Counting statistics and the spread of the low-resistance state

Premises and notation

I model the low-resistance state of a resistive memory cell as a filament of N conducting defects in parallel. By one defect I mean one complete conducting path across the part of the filament that limits the current. Every defect has the same ohmic conductance g₁, and the conductances add. The filament therefore has the conductance G = N g₁ and, for N ≥ 1, the resistance R = 1/(N g₁).

Each reset removes all the defects. Each set creates a new number N under the same programming conditions, independently of earlier cycles, and N stays fixed while the cell is read. Angle brackets denote an average over the cycles of one cell, σ_X is the standard deviation of a quantity X over those cycles, and I call σ_X/⟨X⟩ the relative spread of X. I write

λ = ⟨N⟩,  R₀ = 1/⟨G⟩ = 1/(λ g₁),  (1)

and call R₀ the nominal resistance. Programming the cell to another level changes λ and leaves g₁ as it is. Since R₀ is the inverse of a mean, I keep it apart from the mean resistance ⟨R⟩.

Problem 1. The distribution of the count

The switching region offers M sites. During a set, each site becomes a conducting defect with probability p, independently of the others. Find the mean and the variance of N, and its distribution in the limit of many sites at fixed mean.

Solution. I use the generating function F(z) = ⟨z^N⟩. One site contributes the factor 1 with probability 1 − p and the factor z with probability p. Averages of independent factors multiply, so

F(z) = [1 + p(z − 1)]^M.

Differentiating at z = 1 gives ⟨N⟩ = F′(1) = Mp and ⟨N(N − 1)⟩ = F″(1) = M(M − 1)p². Thus λ = Mp, and the variance is

σ_N² = F″(1) + F′(1) − F′(1)² = Mp(1 − p) = λ(1 − p).  (2)

Now I put p = λ/M and let M grow at fixed λ. The logarithm of F is M ln[1 + λ(z − 1)/M], which tends to λ(z − 1). Hence F(z) tends to exp[λ(z − 1)], and the coefficient of zⁿ is the Poisson probability

P(n) = e^(−λ) λⁿ/n!,  n = 0, 1, 2, …  (3)

For this distribution F′(1) = λ and F″(1) = λ², so σ_N² = λ, in agreement with (2) at p → 0. The limit requires a small occupation of the sites, λ ≪ M, and places no condition on the size of λ compared with 1. I take N to follow (3) from here on, except where I restore a finite M.

Problem 2. The spread of the conductance

Find the relative spread of G, and express it through the nominal resistance.

Solution. The conductance is linear in N, so its mean is g₁λ and its variance is g₁²σ_N² = g₁²λ. The variance is thus proportional to the mean, σ_G² = g₁⟨G⟩. Dividing the standard deviation by the mean, and using 1/λ = g₁R₀ from (1), I get

σ_G/⟨G⟩ = 1/√λ = √(g₁R₀).  (4)

I have made no expansion in this step, so (4) holds for every λ > 0. The product g₁R₀ is the share of the mean conductance that one defect carries. A higher nominal resistance means fewer defects, a larger share for each, and a larger relative spread.

Problem 3. The resistance in linear approximation

Carry the spread of G over to R by linearising about the mean count. Determine what the linearisation leaves unproved.

Solution. I introduce the relative fluctuation x = (N − λ)/λ, which has ⟨x⟩ = 0 and ⟨x²⟩ = 1/λ. For N ≥ 1 the resistance is

R = R₀/(1 + x) = R₀[1 − x + x²/(1 + x)],  (5)

as multiplication of the bracket by 1 + x confirms. If I drop the last term, R is R₀(1 − x), with mean R₀ and standard deviation R₀/√λ. The linearised relative spread is then

v_lin = 1/√λ = √(g₁R₀).  (6)

To see when the dropped term is small, I choose a number δ between 0 and 1. For |x| < δ the dropped term is at most δ/(1 − δ) times the retained term |x|. By Chebyshev's inequality, the probability of |x| ≥ δ is at most 1/(λδ²). With δ = λ^(−1/4) and λ > 1, both the ratio of the terms and this probability tend to zero as λ grows. The linearisation therefore describes a fraction of the cycles that tends to one.

This does not yet establish the standard deviation of R, because the remaining cycles can carry large resistances. At N = 1 the resistance is λR₀. At N = 0, which has the probability e^(−λ) > 0, it is infinite, so the average of R over all cycles diverges for every λ. I need a definition that deals with the empty filament, followed by a bound on the contribution of the small counts.

Problem 4. The moments of the inverse count

Count a cycle with N = 0 as a failed set and exclude it from the statistics of R. Find the first two moments of 1/N over the successful cycles for large λ, with bounded remainders.

Solution. From now on, averages of R refer to the cycles with N ≥ 1, while averages of N and G still refer to all cycles. A set succeeds with probability 1 − e^(−λ), so the moments I need are

mⱼ = [1 − e^(−λ)]⁻¹ Σ P(n)/nʲ,  j = 1, 2,  (7)

where the sum runs over n ≥ 1. Both are finite, since 1/nʲ ≤ 1. In terms of them, the mean resistance and its relative spread v are

⟨R⟩ = m₁/g₁,  v = σ_R/⟨R⟩ = √(m₂/m₁² − 1).  (8)

The conductance g₁ cancels from v, which is therefore a function of λ alone.

To evaluate (7), I expand in functions that combine with the factorial in P(n). I define u₀ = 1 and

uₖ = 1/[(n + 1)(n + 2)…(n + k)] = n!/(n + k)!.

Then P(n)uₖ = P(n + k)/λᵏ, and the sum over n ≥ 1 is

Σ P(n)uₖ = λ⁻ᵏ[1 − P(0) − P(1) − … − P(k)].  (9)

The bracket lies between 0 and 1. It differs from 1 by e^(−λ) times a polynomial in λ, and this difference falls faster than any power of 1/λ.

Next I write 1/n and 1/n² in terms of the uₖ. From uₖ = (n + k + 1)uₖ₊₁ I get the recursion

uₖ/n = uₖ₊₁ + (k + 1)uₖ₊₁/n.  (10)

Starting at k = 0 and applying it three times gives

1/n = u₁ + u₂ + 2u₃ + 6u₃/n.  (11)

For the second moment I divide (11) by n and reduce each term with (10):

u₁/n = u₂ + 2u₃ + 6u₄ + 24u₄/n,
u₂/n = u₃ + 3u₄ + 12u₄/n,
2u₃/n = 2u₄ + 8u₄/n,
6u₃/n² = 6u₄/n + 24u₄/n².

Adding the four lines gives

1/n² = u₂ + 3u₃ + 11u₄ + (50/n + 24/n²)u₄.  (12)

The last terms of (11) and (12) are positive remainders, and I can bound them for every n ≥ 1. In (11), u₃/n = u₄(n + 4)/n ≤ 5u₄, so by (9) the remainder adds at most 30/λ⁴ to the sum. In (12), the remainder is at most 74u₄/n, and u₄/n ≤ 6u₅, so it adds at most a constant times 1/λ⁵. These bounds include the small counts that Problem 3 left open.

The normalising factor in (7) also differs from 1 by less than any power of 1/λ as λ grows. Inserting (11) and (12) into (7) and using (9), I find

m₁ = (1/λ)[1 + 1/λ + 2/λ² + O(λ⁻³)],
m₂ = (1/λ²)[1 + 3/λ + 11/λ² + O(λ⁻³)].  (13)

Here O(λ⁻ᵏ) denotes a term whose magnitude is bounded by a constant times λ⁻ᵏ for large λ.

Problem 5. The spread of the resistance and its first correction

Use the moments to find v for large λ, including the first correction to (6). Compare the result with direct summation of (7).

Solution. Squaring the first line of (13) gives

m₁² = (1/λ²)[1 + 2/λ + 5/λ² + O(λ⁻³)].

The leading terms of m₂ and m₁² cancel in the variance, which leaves

m₂ − m₁² = (1/λ³)[1 + 6/λ + O(λ⁻²)].

Division by m₁² subtracts 2/λ inside the bracket, so v² = (1/λ)[1 + 4/λ + O(λ⁻²)]. The square root halves the correction:

v = (1/√λ)[1 + 2/λ + O(λ⁻²)].  (14)

The leading term is the linearised result (6), which is now proved for the standard deviation over successful cycles. The first correction is positive and has the relative size 2/λ = 2g₁R₀. This gives the condition λ ≫ 1 a quantitative meaning: the first correction stays below a chosen fraction κ of the leading term when λ > 2/κ.

For the comparison I list three values of the relative spread at each mean count: the leading term, the value of (14) with its first correction, and the value from summing (7) and inserting the result into (8).

λ = 10: leading 31.6 %, corrected 37.9 %, summed 44.7 %.
λ = 40: leading 15.8 %, corrected 16.6 %, summed 16.7 %.
λ = 100: leading 10.00 %, corrected 10.20 %, summed 10.21 %.

In all three cases the corrected value lies between the leading term and the summed value. Its relative distance from the summed value shrinks from each line to the next.

Comparing the expansion (14) with direct summation of (7) also shows where the expansion fails, so I plot the three values of v for mean counts from 1 to 100, on logarithmic axes. At large λ the curves merge into the line 1/√λ, and the corrected curve approaches the summed one sooner than the leading term does. Towards small λ both approximations keep rising, whereas the summed spread passes through a maximum at a few defects and then falls, because a growing share of the successful cycles has exactly one defect.

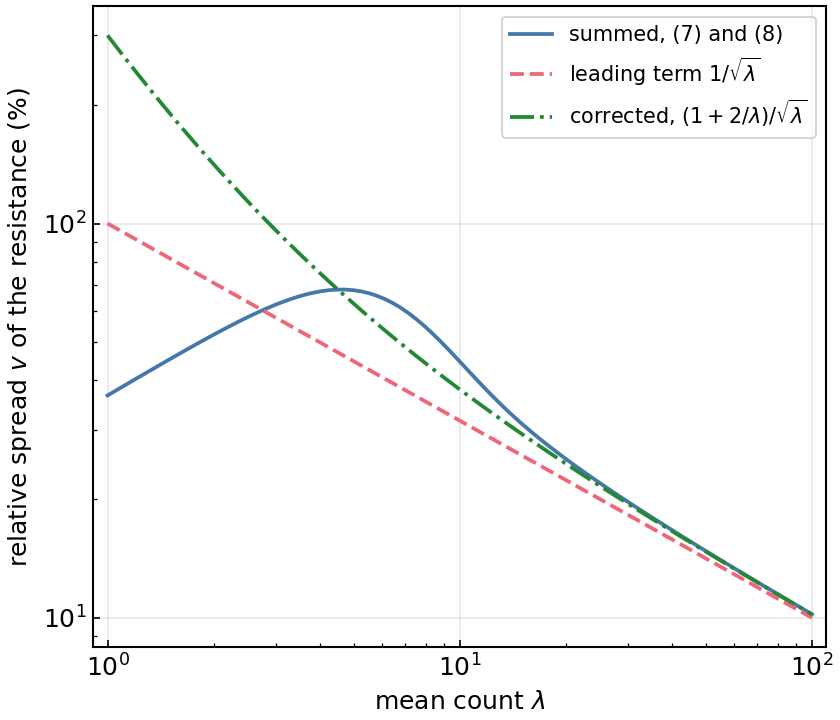

Problem 6. The law in terms of resistance

Eliminate the mean count in favour of the mean resistance. Derive the ratio of the spreads at two levels, and a way to recover g₁ from the statistics of R.

Solution. By (8) and (13),

g₁⟨R⟩ = (1/λ)[1 + 1/λ + O(λ⁻²)].

So ⟨R⟩ exceeds R₀ by the fraction 1/λ at first order. Taking the square root and solving for 1/√λ gives 1/√λ = √(g₁⟨R⟩)[1 − 1/(2λ) + O(λ⁻²)]. I insert this into (14), where the corrections combine to 2/λ − 1/(2λ) = 3/(2λ). Within the correction I may replace 1/λ by g₁⟨R⟩, since the two differ at second order. The result is

v = √(g₁⟨R⟩)[1 + (3/2)g₁⟨R⟩ + O(λ⁻²)].  (15)

The choice between R₀ and ⟨R⟩ changes the coefficient of the correction and leaves the leading term unchanged. Writing R for either of them, I have the counting-statistics law

σ_R/R ≈ 1/√⟨N⟩ = √(g₁R₀) ≈ √(g₁R),  for g₁R ≪ 1.  (16)

Its premises are identical ohmic defects in parallel, a Poisson count drawn anew in each cycle, the exclusion of failed sets, and a mean count much greater than one.

At leading order the absolute spread is σ_R = √g₁ R^(3/2). On logarithmic axes against R, the relative spread thus has the slope 1/2 and the absolute spread has the slope 3/2. For two levels A and B with the same g₁ and the nominal resistances R_A and R_B, the leading order gives

v_B/v_A = √(R_B/R_A),  σ_B/σ_A = (R_B/R_A)^(3/2),  (17)

where σ_A and σ_B are the standard deviations of the resistance at the two levels. Neither ratio contains g₁.

To recover g₁, I square (15) and divide by ⟨R⟩. This defines the estimate

g_est = σ_R²/⟨R⟩³ = g₁[1 + 3/λ + O(λ⁻²)].  (18)

For large λ the estimate is too high by the fraction 3/λ at first order, so its bias decreases as the cell is programmed to lower resistance.

Problem 7. A finite number of sites and unequal defects

Keep M finite, and give each defect its own positive conductance, drawn anew in each cycle with mean g₁ and standard deviation s g₁. Take all conductances and occupations to be independent. Find the linearised spread.

Solution. I write G = Σ bᵢgᵢ, summed over the M sites, where bᵢ is 1 with probability p and 0 otherwise, and gᵢ is the conductance that site i has when occupied. Since bᵢ² = bᵢ, one term has the mean p g₁ and the mean square p g₁²(1 + s²). Its variance is therefore p g₁²(1 + s² − p).

Means add, and so do the variances of independent terms. With λ = Mp this gives ⟨G⟩ = λg₁, so (1) still holds, and σ_G² = λg₁²(1 + s² − p). In the linear approximation of Problem 3, the relative fluctuation of R is minus that of G, and the two have the same relative spread. Using p/λ = 1/M, I obtain

v_lin² = (1 + s² − p)/λ = (1 + s²)g₁R₀ − 1/M.  (19)

For equal defects, s = 0, the finite number of sites multiplies (6) by √(1 − p). The spread then vanishes at p = 1, where every site conducts in every cycle.

In the Poisson limit, M → ∞, unequal defects multiply (6) by √(1 + s²). The linearised law keeps its form, with g₁ replaced by (1 + s²)g₁. If s is the same at both levels, the ratios (17) are unchanged, and the linearised spread determines the product (1 + s²)g₁ without separating its factors.

Problem 8. A resistance in series

Return to identical defects and a Poisson count. Put a fixed resistance R_s in series with the filament, and find the relative spread seen at the terminals at leading order.

Solution. Adding a constant shifts the mean and leaves the standard deviation unchanged. If R_t is the nominal resistance at the terminals, the filament has the nominal resistance R_t − R_s. By Problem 6 its standard deviation is √g₁ (R_t − R_s)^(3/2). The relative spread at the terminals is therefore

v_t = √(g₁R_t) (1 − R_s/R_t)^(3/2),  (20)

for R_t > R_s and g₁(R_t − R_s) ≪ 1. At a given R_t the series resistance lowers the spread in two ways: the filament must hold more defects, and it makes up a smaller part of the total. Differentiating the logarithm of (20) at fixed R_s gives

d ln v_t/d ln R_t = 1/2 + 3R_s/[2(R_t − R_s)].  (21)

For R_s > 0 this slope exceeds 1/2, and it approaches 1/2 as R_s/R_t tends to zero. A series resistance thus raises the ratio of the relative spreads of a high and a low level above the value in (17).

Problem 9. The premises for a TiO₂ cell at two levels

A TiO₂ cell is programmed to the nominal resistances R_A = 1 kΩ and R_B = 20 kΩ. Assume a defect conductance g₁ = 2 μS and a square switching region of assumed side w = 50 nm. Find the mean counts and the occupation of the sites. Then test whether the law could describe both levels if each defect had the conductance 2e²/h, with e the elementary charge and h Planck's constant.

Solution. Since g₁ and w are assumed, the numbers that follow belong to this model of the cell. From (1), the mean counts are

λ_A = 500 and λ_B = 25.

The higher resistance sets the stricter condition on the count. A mean count much greater than one at both levels requires g₁ ≪ 1/R_B = 50 μS. With the assumed g₁, the probability of a failed set at level B is exp(−λ_B) = 1.4 × 10⁻¹¹, and at level A it is smaller still.

To count the sites, I assume that the region is rutile with its c axis along the current, and that each column of unit cells, of cross-section a², offers one site. With the compiled lattice constant a = 4.59308 Å (Burdett 1987), the number of sites is the integer part of w²/a², which is M = 11850. The occupations p = λ/M are

p_A = 4.22 % and p_B = 0.211 %.

By (19) with s = 0, the finite number of sites lowers the linearised spread by 2.1 % of its value at level A and by 0.11 % at level B. The first correction in (14) raises the spread by 0.40 % of its value at level A and by 8.0 % at level B. So the finite number of sites is the larger of the two corrections at level A, and the small count is the larger at level B. These are the two ends of the range 1 ≪ λ ≪ M in which I derived the law.

For the alternative assumption g₁ = 2e²/h = 77.5 μS, a single defect has the resistance 12.9 kΩ, which is below R_B. No successful cycle can then have a resistance as high as R_B. A nominal resistance R_B would mean λ = 0.645, with 52.4 % of the sets failing. The sums (7) and (8) give a relative spread of 29.1 % over the successful cycles, whereas √(g₁R_B) gives 124 %. With this conductance, level B violates the premise of a large count, and the law does not apply to it.

Problem 10. The spread of the TiO₂ cell at the two levels

With g₁ = 2 μS and a Poisson count, find the cycle-to-cycle spread at both levels. Find the highest nominal resistance that meets a target relative spread of 10 %. Determine how the comparison changes with unequal defects and with a series resistance.

Solution. I evaluate the law (16) with the nominal resistances, then add the first correction from (14), and finally sum (7) for use in (8).

Level A, 1 kΩ: law 4.47 %, corrected 4.49 %, summed 4.49 %.
Level B, 20 kΩ: law 20 %, corrected 21.6 %, summed 22.0 %.

The summed spread exceeds the law by 0.40 % of the law's value at level A and by 9.8 % at level B. The same sums give the means and standard deviations:

Level A: ⟨R⟩ = 1.002 kΩ and σ_R = 45.0 Ω.
Level B: ⟨R⟩ = 20.87 kΩ and σ_R = 4.58 kΩ.

Inserting these into the definition (18) returns g_est = 2.01 μS at level A and 2.31 μS at level B. Both lie above the assumed g₁, and the estimate from the lower resistance is the closer one.

For a target relative spread η, the law requires λ ≥ 1/η², or equivalently R₀ ≤ η²/g₁. With η = 10 % this means, at leading order, a mean count of at least 100 and a nominal resistance of at most 5 kΩ. Level A meets the target and level B misses it, both by the law and by the sums.

For unequal defects I assume s = 0.5 at both levels. Equation (19) in the Poisson limit gives linearised spreads of 5 % and 22.4 %, with the same ratio as for equal defects.

For the series resistance I return to equal defects, assume R_s = 200 Ω, and read the two levels as terminal resistances. Equation (20) gives 3.20 % and 19.7 %. The reduction is proportionally stronger at level A, and the ratio of the two spreads rises to 6.16, in the direction that (21) requires.

For the model cell with equal defects and no series resistance, raising the nominal resistance from 1 kΩ to 20 kΩ cuts the mean count from 500 to 25 defects. By the law σ_R/R ≈ √(g₁R), the relative spread grows from 4.47 % to 20 %, a factor of 4.47, and the absolute spread grows by a factor of 89.4. The full Poisson sums give 4.89 and 102 for these two factors.